When a system $A\,x(t)=b(t)$ is solved at successive times with the same symmetric, positive definite matrix $A$, the solution one step $h$ earlier, $x(t-h)$, can supply a starting guess for an iterative solver. **Fischer's initial guess**, in its simplest form, is the multiple of that old solution closest to the new one. Distance is measured by the energy norm, $\|v\|=\sqrt{v^{T}Av}$, and angles by the matching inner product $u^{T}Av$. The figure shows the geometry for exact solutions of equal energy norm.

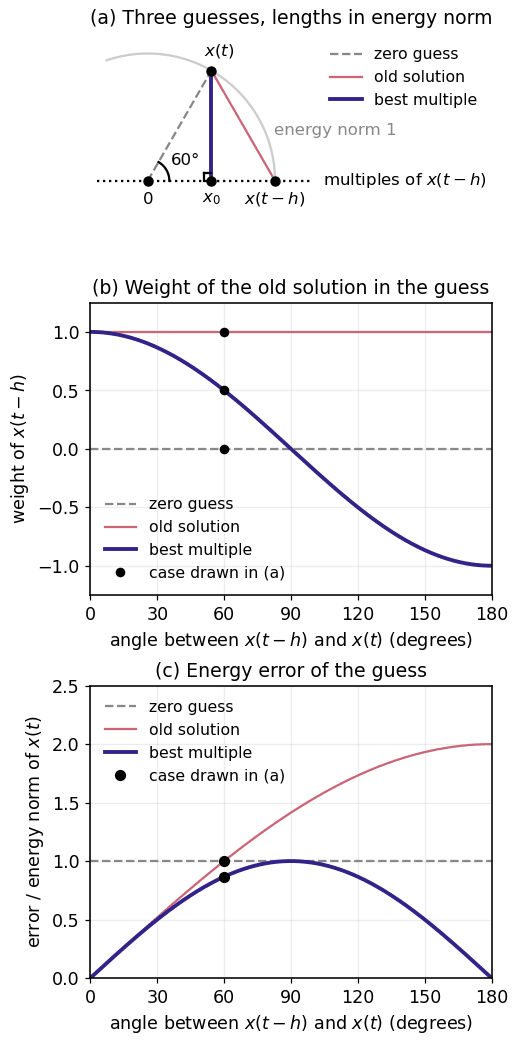

Panel (a) turns each guess into a point and its error into a line ending at $x(t)$. The dashed and salmon lines are sides of an equilateral triangle, so at this angle reusing the old solution is no better than starting from zero. The shortest line to the dotted axis is the perpendicular, and its foot $x_0$ is the best guess.

Panel (b) gives the position of that foot as a weight,

$$c=\frac{x(t-h)^{T}A\,x(t)}{\|x(t-h)\|^{2}}=\frac{x(t-h)^{T}b(t)}{\|x(t-h)\|^{2}}.$$

The second form contains only known quantities: the best weight is available before the system is solved. Where the blue curve passes below zero, the guess reverses the old solution.

Panel (c) shows what the weight achieves. By Pythagoras, the relative error of the best multiple is $\sqrt{1-c^{2}}$; the middle dot in (b) therefore fixes the height of the lower dot in (c). Only $c^2$ enters, which makes the blue error curve symmetric about its peak. A reversed solution is as useful as an unchanged one, and the least helpful old solution is the one at the peak's angle.

At 30° the best weight is about 0.87, clearly different from 1, yet the errors are nearly equal. A weight that is off by $\delta$ adds only $\delta^2$ to the squared error: here $0.13^2\approx0.02$, against $0.5^2=0.25$. Adjusting the weight thus matters little for slowly turning solutions and greatly for rapidly turning ones.